Ring-polymer rate theory and the parabolic barrier: limits and scaling

1. Definitions and premises

A particle of mass m moves along x in a potential V(x) at temperature T, with β = 1/(k_BT). Its ring polymer has P beads with positions x_j and momenta p_j, closed by x_(P+1) = x_1, and the Hamiltonian

H_P = Σ_j [p_j²/(2m) + ½mΩ²(x_j − x_(j+1))² + V(x_j)],   Ω = P/(βħ).   (1)

Take the weight ρ = exp(−βH_P/P) and the measure dz = Π_j dx_j dp_j/(2πħ). For a confining potential, the Trotter product formula makes ∫ρ dz tend to the quantum partition function as P → ∞. Ring-polymer molecular dynamics (RPMD) is defined by letting the beads move according to Hamilton's equations for H_P. The centroid is X = (1/P)Σ_j x_j.

A dividing surface s(x_1, …, x_P) = 0 separates reactants (s < 0) from products (s > 0). The flux-side correlation function and the RPMD rate are

C(t) = ∫ρ δ(s) ṡ Θ(s_t) dz,   k_P = C(∞)/Q_r.   (2)

Here Θ is the unit step, s_t is the value of s after a time t, and Q_r is the P-bead partition function of the reactants. Three premises are used.

(a) Almost every trajectory ends on one side of the surface and stays there, and the surfaces being compared agree on that side.

(b) The region of phase space between two such surfaces has a finite weight ∫ρ dz.

(c) For the explicit formulas, the barrier is V(x) = V_b − ½mω_b²x² for all x, without friction. The reactants occupy a harmonic well of frequency ω_w whose minimum is the zero of energy. The well enters through Q_r alone, so a trajectory that leaves the barrier does not return.

2. Results

A. Under (a) and (b), k_P does not depend on the dividing surface.

B. For the surface X = q the rate is the centroid transition-state rate times a transmission coefficient κ ≤ 1:

k_P = k_TST(q) κ(q),   k_TST(q) = N(q)/[Q_r √(2πβm)],   (3)

where N(q) = ∫ρ δ(X − q) dz and κ = C(∞)/C(0⁺).

C. Under (c), put u = βħω_b/2, v = βħω_w/2 and b = βV_b, and let Ω_n = [2P/(βħ)] sin(nπ/P). With products over n = 1, …, P − 1,

k_P = (ω_w/2π) e^(−b) W_P Γ_P,   (4)

Γ_P = Π Ω_n/√(Ω_n² − ω_b²) = u/sin[P arcsin(u/P)],   (5)

W_P = Π √(Ω_n² + ω_w²)/Ω_n = sinh[P arsinh(v/P)]/v.   (6)

Γ_P is the tunnelling factor and W_P is the quantum factor of the well. For P = 1 the products are empty and (4) is the classical rate k_cl = (ω_w/2π)e^(−b). For P ≥ 2, equation (5) requires Ω_1 > ω_b, that is,

T > T_c(P) = T_c (π/P)/sin(π/P),   T_c = ħω_b/(2πk_B),   (7)

and Γ_P diverges as T falls to T_c(P).

D. For T > T_c, which means u < π, the limit P → ∞ gives

Γ = u/sin u,   W = (sinh v)/v,   k = (ω_b/2π) e^(−b) (sinh v)/(sin u).   (8)

This k equals the quantum rate of model (c), and it diverges at T_c.

E. The crossovers are these. The well passes from classical to zero-point behaviour near v = 1. Tunnelling doubles the rate at T = 1.66 T_c. For a high barrier, energies below the well bottom dominate Γ within a relative distance of order ħω_b/(2πV_b) from T_c. The leading bead error of Γ_P changes sign at T = 2T_c. Recrossing gives κ = exp[−q²/(2ℓ²)] with ℓ = 1/√(βmω_b²), and we place its crossover at |q| = ℓ.

3. Dimensional analysis

The eight quantities m, ω_b, ω_w, V_b, β, ħ, q and t involve three independent dimensions. By Buckingham's theorem they form five dimensionless groups, to which the integer P is added. We choose

u, v, b, y = q/ℓ, τ = ω_b t.

The long-time rate contains neither t nor, by result A, q. The six remaining quantities form three groups, so k_P/ω_w is a function of u, v, b and P. The mass therefore acts through the frequencies. On a fixed potential the curvatures mω_b² and mω_w² are fixed, so u, v and T_c scale as m^(−1/2), while b and ℓ do not change.

Three derived groups shorten the formulas:

r = u/π = T_c/T,   ε = 1 − r,   B = b/r = 2πV_b/(ħω_b).

The group ε measures the distance from T_c. The group B measures the barrier height and does not depend on temperature.

4. Proofs

Independence of the surface. Let χ(z) be 1 if the trajectory through the phase point z ends on the product side, and 0 otherwise. By (a), χ is the same for two surfaces s and s′. Both χ and ρ are constant along a trajectory. Since δ(s)ṡ = dΘ(s)/dt, the two values of C(∞) differ by

∫ (dg/dt) dz,   g = ρχ[Θ(s) − Θ(s′)].

By (b), g is integrable. By Liouville's theorem the flow preserves dz, so the integral of g taken along the flow is constant in time. The difference vanishes, which proves A.

Factorisation. For s = X − q and t → 0⁺, the step Θ(s_t) becomes Θ(Ẋ). Under the weight ρ the bead velocities are independent Gaussians of variance P/(βm), so their mean Ẋ has variance 1/(βm). The average of ẊΘ(Ẋ) is then 1/√(2πβm), and C(0⁺) = N(q)/√(2πβm). Multiplying and dividing (2) by C(0⁺) gives (3). Because Ẋχ ≤ ẊΘ(Ẋ) at every phase point, κ ≤ 1. This proves B and makes k_TST(q) an upper bound on k_P for every q.

Normal modes. An orthogonal Fourier transformation of the bead coordinates diagonalises the springs. It yields one mode of amplitude √P X and P − 1 internal modes of frequencies Ω_n. The parabolic potential is diagonal in the same coordinates. It shifts the squared internal frequencies to Ω_n² − ω_b² and leaves the centroid with the equation Ẍ = ω_b²X.

Each internal mode contributes Ω/√(Ω_n² − ω_b²) to N(q). Its Gaussian integral converges if Ω_n > ω_b. The lowest frequency is Ω_1, so the condition is u < P sin(π/P), which is (7). The centroid mode contributes √(mP/(2πβħ²)) from its momentum and √P e^(−βV(q)) from its position. The sine product identity

Π sin(θ + nπ/P) = sin(Pθ)/(2^(P−1) sin θ),   n = 1, …, P − 1,   (9)

gives ΠΩ_n = PΩ^(P−1) as θ → 0. The powers of P cancel, and

N(q) = √(m/(2πβħ²)) Γ_P exp(−b + y²/2),   (10)

with Γ_P the product in (5).

To close the product, set sin θ = u/P, so that ω_b/Ω_n = sin θ/sin(nπ/P). Use sin²φ − sin²θ = sin(φ + θ) sin(φ − θ) with φ = nπ/P, and apply (9) for θ and for −θ. The result is

Π (1 − ω_b²/Ω_n²) = [sin(Pθ)/(P sin θ)]².

Condition (7) keeps Pθ below π, so sin(Pθ) is positive and the closed form (5) follows. Replacing ω_b by iω_w gives (6). The same replacement in (10), with V_b set to zero and q integrated over the well, gives Q_r = 1/(βħω_w W_P).

Recrossing. A centroid that starts at q with velocity Ẋ is at q cosh τ + (Ẋ/ω_b) sinh τ at time t. It lies beyond q if Ẋ > −qω_b tanh(τ/2). Integrating Ẋ exp(−βmẊ²/2) above this threshold and dividing by the integral above zero gives

κ(q, t) = C(t)/C(0⁺) = exp[−½y² tanh²(τ/2)].   (11)

As t → ∞ this tends to exp(−y²/2), which cancels the factor exp(y²/2) in (10). Hence C(∞) = Γ_P e^(−b)/(2πβħ) for every q. Division by Q_r gives (4) and completes C.

The quantum limit. As P → ∞, P arcsin(u/P) tends to u and P arsinh(v/P) tends to v, which gives (8). Also Q_r tends to 1/(2 sinh v), the partition function of the quantum oscillator.

The quantum transmission probability of a parabolic barrier at energy E is Kemble's 1/(1 + e^(−ξ)), with ξ = 2π(E − V_b)/(ħω_b). The thermal flux is the integral of this probability times e^(−βE)/(2πħ) over all real E. Since βE = b + rξ, the flux is e^(−b)/(2πβħ) times

r ∫ e^(−rξ)/(1 + e^(−ξ)) dξ = πr/sin(πr) = u/sin u.   (12)

The integral is Euler's beta integral and converges for 0 < r < 1. It reproduces Γ, which proves D.

5. Limits and leading corrections

Temperature and barrier frequency

Γ depends on T and ω_b through u = πT_c/T, so a high temperature and a flat barrier are the same limit. Expanding the sine for small u gives

Γ = 1 + u²/6 + O(u⁴),   ln Γ = u²/6 + u⁴/180 + O(u⁶).   (13)

The leading correction is (ħω_b/(k_BT))²/24, of second order in ħ.

At the other end, write u = π(1 − ε), so that sin u = sin πε. Then

Γ = [T_c/(T − T_c)] [1 + π²ε²/6 + O(ε⁴)].   (14)

The divergence is a simple pole. Between the two limits Γ rises monotonically with u, because sin u − u cos u is positive on 0 < u < π. We place the crossover at Γ = 2, whose root is u = 1.90, or T = 1.66 T_c.

The size of the ring follows from the same modes. Its mean squared radius is R² = (1/P)Σ_j ⟨(x_j − X)²⟩. Equipartition in the internal modes gives

R² = ℓ² Σ_n ω_b²/(Ω_n² − ω_b²) = ℓ² u ∂(ln Γ_P)/∂u,

which tends to

R² = ℓ²(1 − u cot u)   (15)

as P → ∞. For small u this is ℓ²u²/3 = βħ²/(12m), which does not contain the barrier frequency. Near T_c it grows as ℓ²/ε, because the lowest internal modes lose their restoring force.

Well frequency

For small v,

ln W = v²/6 − v⁴/180 + O(v⁶).   (16)

For large v it is convenient to write W = e^v(1 − e^(−2v))/(2v), which turns (8) into

k = [k_BT/(2πħ)] Γ exp[−β(V_b − ħω_w/2)] (1 − e^(−2v)).   (17)

The prefactor ω_w/2π has become k_BT/(2πħ), and the barrier is lowered by the zero-point energy of the well. The relative correction to this form is −e^(−2v). We place the crossover at v = 1, or T = ħω_w/(2k_B). Since u < π implies v < πω_w/ω_b, the reach of the large-v regime is set by the ratio of the two frequencies.

The apparent activation energy E_a = −∂(ln k)/∂β follows from (8):

E_a = V_b − k_BT (v coth v − u cot u).   (18)

For small u and v it is V_b − ħ²(ω_b² + ω_w²)/(12k_BT). For large v the term in v coth v tends to −ħω_w/2. The term in u cot u vanishes at T = 2T_c and lowers E_a below that temperature.

Barrier height

Under (c) the rate is proportional to e^(−b), and neither Γ nor W contains V_b. The height does decide how much of the integral (12) comes from energies below the well bottom, E < 0 or ξ < −B. Call this fraction f. For negative ξ the transmission probability is e^ξ − e^(2ξ) + …, and integration term by term gives

f = f₁ [1 − ε e^(−B)/(1 + ε) + O(e^(−2B))],   f₁ = [sin(πε)/(πε)] e^(−εB).   (19)

The probability is smaller than e^ξ, so f₁ is an upper bound on f for every B. In the opposite limit of small B, the integrand of (12) equals ½ at ξ = 0, and f falls from its value at B = 0 with slope −r/(2Γ).

For a high barrier the controlling variable is εB. If εB ≫ 1, removing the energies below the well bottom changes Γ by an exponentially small fraction. If εB ≪ 1, those energies supply nearly all of Γ. The crossover εB = 1 lies, for B > 1, at

T* = T_c/(1 − 1/B) = T_c [1 + 1/B + O(B^(−2))].   (20)

With E restricted to positive values, the integral (12) at T = T_c equals ln(1 + e^B), which is finite and tends to B for a high barrier. The pole in (14) therefore comes from the unlimited depth of the parabola.

The ring radius gives the same scale. The parabola reaches zero energy at |x| = x_b = ℓ√(2b). For large B, equation (15) gives R = x_b at ε ≈ 1/(2B).

Number of beads

For small u at fixed P, the closed form (5) gives

Γ_P = 1 + (1 − 1/P²) u²/6 + O(u⁴).   (21)

Two beads thus recover three quarters of the leading quantum correction.

For large P at fixed u and v, use P arcsin(u/P) = u + u³/(6P²) + O(P^(−4)) and P arsinh(v/P) = v − v³/(6P²) + O(P^(−4)). Then

Γ_P/Γ = 1 − u³ cot u/(6P²) + O(P^(−4)),

W_P/W = 1 − v³ coth v/(6P²) + O(P^(−4)),

k_P/k = 1 − A/P² + O(P^(−4)),   A = (u³ cot u + v³ coth v)/6.   (22)

At large P the well factor approaches its limit from below. The tunnelling factor approaches from below for T > 2T_c and from above for T_c < T < 2T_c.

To this order, a relative error η in the rate needs P ≈ √(|A|/η). When the well term dominates and v is large, this grows as v^(3/2). Near T_c the relative error of Γ_P is π²/(6P²ε) to leading order, so convergence requires P ≫ π/√(6ε).

The same scale appears in the threshold (7), which expands as T_c(P) = T_c[1 + π²/(6P²) + O(P^(−4))] and lies above T_c for every finite P ≥ 2. For P ≥ 3 the modes n = 1 and n = P − 1 become unstable together, and their two inverse square roots make a simple pole. For P = 2 there is a single internal mode, and the divergence is an inverse square root.

Position of the surface and time

Equation (11) contains neither P nor ħ. At q = 0 it gives κ = 1 at all times. For |y| ≪ 1 the long-time value is 1 − y²/2 + O(y⁴). For any y, k_TST exceeds k_P by the factor exp(y²/2), so the crossover to strong recrossing is at |q| = ℓ.

At fixed y the limits in time are

κ(q, t) = 1 − y²τ²/8 + O(τ⁴) for small τ,

κ(q, t) = exp(−y²/2) [1 + 2y²e^(−τ) + O(e^(−2τ))] for large τ.   (23)

For a tolerance η much smaller than both 1 and 2y², the long-time value is reached at t ≈ ln(2y²/η)/ω_b. A displaced surface thus lowers κ as a Gaussian in q, and it lengthens the required time logarithmically.

Mass

Compare masses m and m′ on the same potential, with u and v taken at m. Equations (13) and (16) give, for small u and v,

ln[k(m)/k(m′)] = ½ ln(m′/m) + (1 − m/m′)(u² + v²)/6 + …,   (24)

where the omitted terms are of fourth order in u and v. For heavy particles the ratio tends to the classical √(m′/m). For light particles the condition u < π sets a lower limit: at a given temperature, (8) requires m > m_c, where m_c = m(T_c/T)² is the same for all isotopes.

6. Numbers for hydrogen in a model metal

Consider hydrogen diffusing at 300 K in a model contact metal with a rigid body-centred cubic lattice. The assumed parameters are a barrier V_b = 0.20 eV, a barrier quantum ħω_b = 100 meV, a well quantum ħω_w = 120 meV and a lattice constant a = 0.30 nm. The masses are 1.008 amu for H and 2.014 amu for D. All results below belong to this model.

The atom is assumed to hop between tetrahedral sites, with premise (c) holding along each hop. Transverse vibrations are taken to be separable and identical at the site and at the barrier, so their partition functions cancel. Each site has four neighbours at a distance d = a/(2√2), and the four hop vectors sum to zero. Independent hops at the rate k per neighbour then give the diffusion coefficient D = 4kd²/6 = ka²/12.

Groups and crossovers. For H, u = 1.93, v = 2.32, b = 7.74 and B = 12.6. The divergence lies at T_c = 185 K, the crossover (20) at T* = 201 K, the point Γ = 2 at 306 K and the point v = 1 at 696 K. At 300 K the model is therefore on the zero-point side of the well crossover, and tunnelling more than doubles its rate. The correction e^(−2v) in (17) is 0.0096, and the fraction f of Γ from energies below the well bottom is at most 0.0062.

Rate. The classical rate is 1.27 × 10¹⁰ s⁻¹. The factors W = 2.17 and Γ = 2.07 raise it to k = 5.70 × 10¹⁰ s⁻¹. The diffusion coefficient is 4.27 × 10⁻⁶ cm²/s, against a classical 9.50 × 10⁻⁷ cm²/s. The apparent activation energy (18) is 120 meV.

Temperature. The table compares Γ with the leading forms of (13) and (14).

T (K) | Γ | 1 + u²/6 | T_c/(T − T_c) | f₁
220 | 5.46 | 2.16 | 5.23 | 0.13
300 | 2.07 | 1.62 | 1.60 | 0.0062
450 | 1.34 | 1.28 | 0.696 | 3.1 × 10⁻⁴
900 | 1.07 | 1.07 | 0.258 | 1.1 × 10⁻⁵

At 300 K both leading forms fall short of Γ by more than a fifth, so this temperature lies between the two asymptotic regimes.

The tunnelling factor follows the pole T_c/(T − T_c) near T_c and joins 1 + u²/6 at high temperature, staying above both forms throughout. The figure shows Γ = u/sin u and these two forms against T on logarithmic axes, at fixed ħω_b = 100 meV, for which T_c = 185 K. The vertical lines mark T* = 201 K, where the pole is already a good approximation, and the point Γ = 2 at 306 K, close to where the two forms cross and neither is accurate.

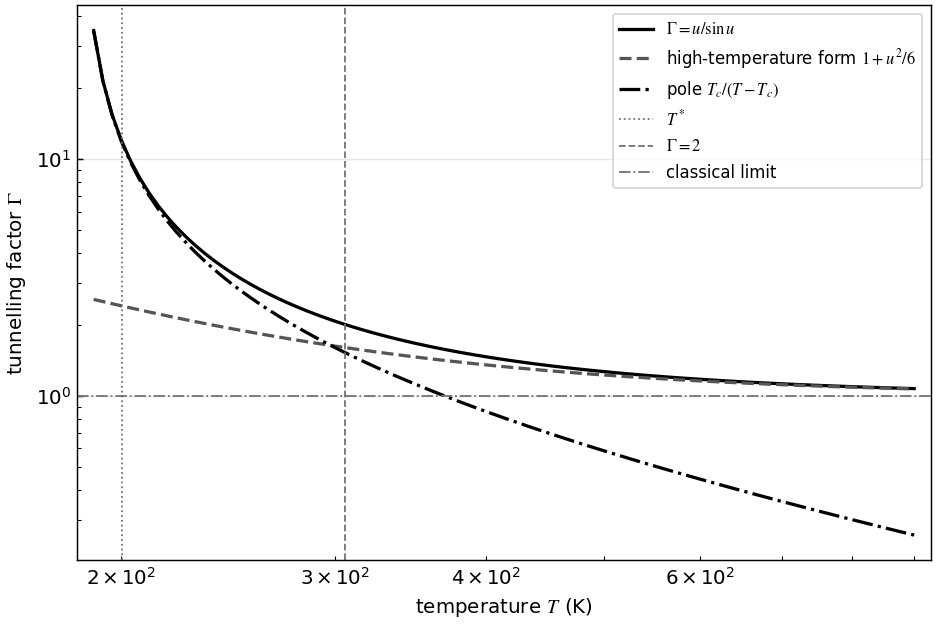

Beads. At 300 K, equations (4) to (6) give the following values.

P | Γ_P | W_P | k_P/k
1 | 1 | 1 | 0.222
2 | 3.928 | 1.532 | 1.338
4 | 2.146 | 1.935 | 0.923
8 | 2.085 | 2.105 | 0.976
16 | 2.073 | 2.155 | 0.994
∞ | 2.069 | 2.173 | 1

The two-bead rate overshoots because its threshold, T_c(2) = 290 K, lies just below the working temperature. Since T < 2T_c, the leading errors of Γ_P and W_P have opposite signs and partly cancel. Their sum gives A = 1.67, so a tolerance of 1 % needs P ≈ 13.

Lengths and times. The thermal length is ℓ = 0.0104 nm, the ring radius at the barrier is R = 0.0136 nm, and x_b = 0.0407 nm. A surface displaced to q = 0.02 nm has y = 1.93 and κ = 0.155. Its transition-state rate is 3.68 × 10¹¹ s⁻¹, and the product of the two is again k. By (23), κ(q, t) comes within 1 % of its limit after about 44 fs.

Isotopes. For deuterium T_c falls to 131 K, and at 300 K the factors are Γ = 1.40 and W = 1.51. The ratio of the H and D rates, and of their diffusion coefficients, is 3.01, against the classical 1.41. Both masses exceed the limit m_c = 0.382 amu, so (8) applies to both isotopes at this temperature.